# Choosing the bias for a two-source interferometer with unequal arms

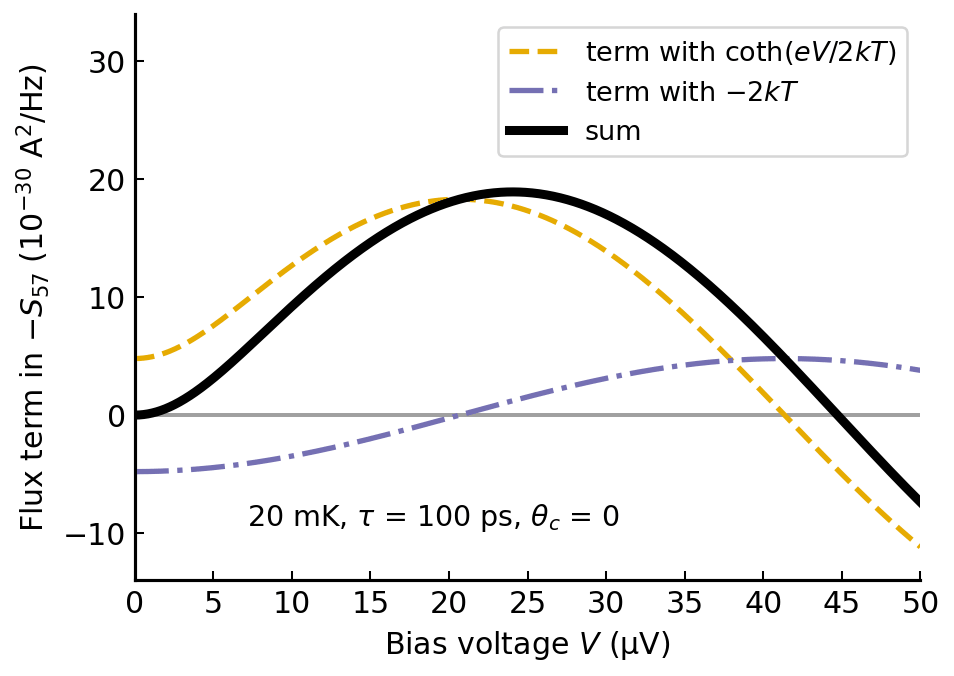

**Figure 1.** Flux-dependent part of $-S_{57}$, where $S_{57}$ is the zero-frequency cross-correlator of the currents at detectors 5 and 7, against the bias $V$ on both sources. Analytic model for non-interacting electrons and half-transmitting splitters; $T$ is the temperature, $\tau$ the net delay mismatch around the loop and $\theta_c$ the loop phase at mid-window. The solid curve is the sum of the two broken ones.

## Largest oscillation

The solid curve gives the signed amplitude of the flux oscillation, so its summit marks the bias for the largest signal. It lies to the right of the dashed summit. There the dash-dotted term passes through zero while still rising, and carries the sum upward. This term represents thermal smoothing at the edges of the bias window. Beyond the crossing, the edge electrons interfere with opposite sign, and suppressing them strengthens the signal. For $eV\gg 2kT$, the summit and the later zero both move up by

$$\Delta V=\frac{2\hbar}{e\tau}\arctan\frac{kT\tau}{\hbar}\approx 3.4\ \mathrm{µV}$$

from their positions without the thermal term. The summit is broad: any bias from 20 to 28 µV keeps about 95% of the maximum.

If contrast matters more than size, a lower bias is better. The flux-independent level is $(e^2/4h)[eV\coth(eV/2kT)-2kT]$, or about 32 in the units of the figure at the summit and 10 at 10 µV. Dividing the solid curve by these levels gives visibilities near 0.6 and 0.9. Interactions, absent here, could dephase the loop and lower both.

## Flux-independent background

To measure the background alone, set the bias where the solid curve crosses zero. Using the dashed crossing instead would leave an oscillation of about 5 units, a quarter of the maximum. Above the correct setting the oscillation returns inverted: $\theta_c=0$, which gave the strongest correlation below it, now gives the weakest. With grounded drains, the flux that makes $\theta_c=0$ itself shifts with bias, so sweep the flux afresh at each setting.